# How a voltage lowers a grain-boundary barrier, and where the barrier collapses

A boron-doped polysilicon strain gauge carries its current through a chain of grains, and at each grain boundary the holes meet an energy barrier. This guide derives how the barrier at one boundary responds to a voltage when the trapped charge there is fixed. The result is

$$E_B(V)=E_{B0}\left(1-\frac{qV}{4E_{B0}}\right)^2,\qquad 0\le qV\le 4E_{B0},$$

where $E_{B0}$ is the barrier at zero voltage. At each **Predict** prompt, cover the lines below it and write down your own answer first.

## Premises and conventions

The boundary is the plane $x=0$. Grain 1 fills $x<0$ and grain 2 fills $x>0$. The symbol $q$ is the positive elementary charge, and $\psi(x)$ is the electrostatic potential.

1. All quantities depend on $x$ alone.
2. Both grains have the same permittivity $\varepsilon$ and the same uniform density $N$ of ionised acceptors, each with charge $-q$.
3. The boundary holds a positive sheet charge $q n_t$ per unit area. The number $n_t$ does not change with voltage.
4. Holes are absent from a layer of width $w_1$ in grain 1 and a layer of width $w_2$ in grain 2. The charge density in these layers is $-qN$.
5. Outside the layers the grains are neutral and free of field.
6. The potential is continuous at $x=0$.
7. The strain is held constant, so $N$, $n_t$ and $\varepsilon$ are constants.

The voltage is counted positive when grain 1 is at the higher potential:

$$V=\psi(-w_1)-\psi(w_2)\ge 0.$$

A hole at the valence band edge has the potential energy $q\psi$ plus a constant. Holes therefore lose energy $qV$ in passing from the neutral part of grain 1 to that of grain 2. The emission barrier $E_B$ is the energy that a hole at the band edge in neutral grain 1 must gain to reach the top of the barrier.

## Step 1: the potential in each layer

> **Predict.** The acceptor charge is negative. Does $\psi$ rise or fall as you move from neutral grain 1 towards the boundary?

Poisson's equation in both layers reads

$$\frac{d^2\psi}{dx^2}=-\frac{(-qN)}{\varepsilon}=\frac{qN}{\varepsilon}.$$

The field vanishes at $x=-w_1$ and at $x=w_2$, by premise 5. One integration from each of these edges gives

$$\frac{d\psi}{dx}=\frac{qN}{\varepsilon}(x+w_1)\quad(-w_1<x<0),$$

$$\frac{d\psi}{dx}=\frac{qN}{\varepsilon}(x-w_2)\quad(0<x<w_2).$$

The first slope is positive and the second is negative. The potential rises towards the boundary from both sides, so the top of the hole barrier lies at $x=0$.

A second integration gives the two heights:

$$\psi(0)-\psi(-w_1)=\frac{qN}{\varepsilon}\int_{-w_1}^{0}(x+w_1)\,dx=\frac{qNw_1^2}{2\varepsilon},$$

$$\psi(0)-\psi(w_2)=-\frac{qN}{\varepsilon}\int_{0}^{w_2}(x-w_2)\,dx=\frac{qNw_2^2}{2\varepsilon}.$$

Multiplying the first height by $q$ yields the emission barrier,

$$E_B=\frac{q^2Nw_1^2}{2\varepsilon}. \tag{1}$$

The barrier seen by a hole in grain 2 is, in the same way,

$$E_R=\frac{q^2Nw_2^2}{2\varepsilon}. \tag{2}$$

The task is now to find $w_1$ as a function of $V$. Two unknown widths call for two conditions.

## Step 2: the fixed charge fixes the total width

> **Predict.** The voltage changes $w_1$ and $w_2$. Which combination of them stays the same?

Gauss's law at the sheet states that the jump of the field $F=-d\psi/dx$, multiplied by $\varepsilon$, equals the sheet charge. From the slopes of Step 1,

$$F(0^-)=-\frac{qNw_1}{\varepsilon},\qquad F(0^+)=+\frac{qNw_2}{\varepsilon}.$$

Hence

$$\varepsilon\left[F(0^+)-F(0^-)\right]=qN(w_1+w_2)=qn_t,$$

and therefore

$$w_1+w_2=\frac{n_t}{N}\equiv 2w_0. \tag{3}$$

The sum of the widths is constant because both $n_t$ and $N$ are constant. A voltage moves acceptor charge from one side of the account to the other: what one layer loses in width, the other gains.

## Step 3: the barrier at zero voltage

> **Predict.** What are the two widths when $V=0$?

Subtracting the two heights of Step 1 gives the voltage,

$$V=\psi(-w_1)-\psi(w_2)=\frac{qN}{2\varepsilon}\left(w_2^2-w_1^2\right). \tag{4}$$

At $V=0$ the squares are equal. Widths are not negative, so $w_1=w_2$, and equation (3) makes each of them $w_0$. Equation (1) then gives

$$E_{B0}=\frac{q^2Nw_0^2}{2\varepsilon}=\frac{q^2n_t^2}{8\varepsilon N}. \tag{5}$$

The second form follows from $w_0=n_t/(2N)$.

## Step 4: the widths under voltage

> **Predict.** Equation (4) is quadratic in the widths. Can you make it linear without solving a quadratic equation?

Factor the difference of squares and insert the constant sum from equation (3):

$$w_2^2-w_1^2=(w_2+w_1)(w_2-w_1)=2w_0(w_2-w_1).$$

Equation (5) also supplies $q^2N/(2\varepsilon)=E_{B0}/w_0^2$. Multiplying equation (4) by $q$ and using both replacements,

$$qV=\frac{E_{B0}}{w_0^2}\,2w_0(w_2-w_1)=\frac{2E_{B0}}{w_0}(w_2-w_1),$$

so that

$$w_2-w_1=w_0\frac{qV}{2E_{B0}}. \tag{6}$$

Equations (3) and (6) are a sum and a difference. Half their difference is $w_1$, and half their sum is $w_2$:

$$w_1=w_0\left(1-\frac{qV}{4E_{B0}}\right),\qquad w_2=w_0\left(1+\frac{qV}{4E_{B0}}\right). \tag{7}$$

The factor 4 has two sources. One factor of 2 comes from the constant sum $2w_0$, and the other from sharing the difference of the widths equally between the two sides.

## Step 5: the lowered barrier

> **Predict.** The width $w_1$ falls linearly with $V$. How does the barrier fall?

By equation (1) the barrier is proportional to $w_1^2$, and by equation (5) it equals $E_{B0}$ when $w_1=w_0$. Thus $E_B=E_{B0}(w_1/w_0)^2$, and equation (7) gives

$$\boxed{E_B(V)=E_{B0}\left(1-\frac{qV}{4E_{B0}}\right)^2} \tag{8}$$

The same argument for grain 2 gives

$$E_R(V)=E_{B0}\left(1+\frac{qV}{4E_{B0}}\right)^2.$$

The difference of the two squares is $E_R-E_B=4E_{B0}\cdot qV/(4E_{B0})=qV$, which is the energy difference between the neutral grains, as the definition of $V$ requires.

## Step 6: small voltage and collapse

> **Predict.** For a small voltage, what fraction of $qV$ is taken off the emission barrier? Does that fraction grow or shrink as $V$ rises?

Expanding the square in equation (8) gives

$$E_B=E_{B0}-\frac{qV}{2}+\frac{(qV)^2}{16E_{B0}}. \tag{9}$$

The linear term removes half of $qV$. The last term is positive for $V>0$, so the barrier stays above the straight line $E_{B0}-qV/2$. The slope shows the same trend:

$$\frac{dE_B}{d(qV)}=-\frac12\left(1-\frac{qV}{4E_{B0}}\right).$$

It starts at $-1/2$ and shrinks in magnitude to zero at

$$qV_c=4E_{B0}. \tag{10}$$

At this voltage $E_B$ is zero as well, so the barrier curve meets the axis with a horizontal tangent.

How far does the straight line $E_{B0}-qV/2$ misjudge the collapse? The plot compares it with equation (8) at fixed $N$, $n_t$ and $\varepsilon$, with both energies in units of $E_{B0}$. The two agree at small voltage, but the straight line reaches zero already at $qV=2E_{B0}$, half the true collapse voltage, where a quarter of the barrier still stands.

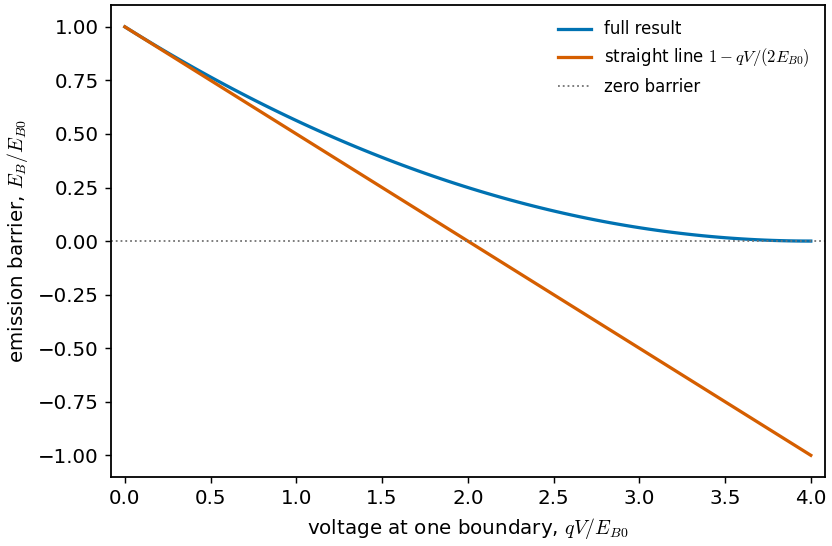

> **Predict.** Where is the compensating acceptor charge at the collapse voltage?

Equation (7) gives $w_1=0$ and $w_2=2w_0$. The whole compensating charge lies in grain 2, and the field on the grain 1 side of the sheet is zero. Since a height scales as the square of its width, doubling $w_2$ from $w_0$ to $2w_0$ raises $E_R$ from $E_{B0}$ to $4E_{B0}$. With $E_B=0$, this entire height equals $qV_c$, in agreement with equation (10).

For $V>V_c$ equation (7) would make $w_1$ negative, which contradicts its meaning as a width. The renewed rise of the square in equation (8) beyond $V_c$ is therefore not a solution of the problem. The range of the result is $0\le V\le V_c$ under the seven premises. For the opposite polarity, mirror symmetry exchanges the grains: holes are then emitted from grain 2, and $V$ is replaced by $|V|$.

## Numerical illustration: a model strain gauge at high bias

Consider a model p-type polysilicon gauge with 100 identical boundaries in series and an acceptor density of 10¹⁸ cm$^{-3}$. The grains are 100 nm long, and the applied bias is 30 V. The model uses an assumed relative permittivity of 12 and an assumed trapped-charge density $n_t$ of 3 × 10¹² cm$^{-2}$. It also assumes that the bias drops entirely at the boundaries and divides equally among them.

> **Predict.** Which voltage belongs in equation (8): the bias on the gauge or the share of one boundary?

Equation (8) describes one boundary, so $V$ is the bias divided by the number of boundaries, 0.300 V. The remaining values follow in order.

| Quantity | Relation | Value |
|---|---|---|
| Width of each layer at zero voltage | $w_0=n_t/(2N)$ | 15 nm |
| Barrier at zero voltage | equation (5) | 170 meV |
| Collapse voltage of one boundary | equation (10) | 0.679 V |
| Layer width in grain 1 under bias | equation (7) | 8.37 nm |
| Layer width in grain 2 under bias | equation (7) | 21.6 nm |
| Emission barrier under bias | equation (8) | 52.8 meV |

Two conditions have to be met. First, the voltage per boundary must lie below the collapse voltage, and it does. Second, the layers must fit into the grains. A grain between two boundaries contains the layer $w_2$ of one boundary and the layer $w_1$ of the next. Their sum is $2w_0$, or 30 nm, at every voltage in the range, and this is less than the grain length.

The bias thus lowers the emission barrier of the model gauge from 170 meV to 52.8 meV. The straight line $E_{B0}-qV/2$ would give 19.6 meV; the quadratic term of equation (9) supplies the difference of 33.2 meV. All the barriers collapse together when the bias on the gauge reaches 67.9 V, the number of boundaries times $V_c$.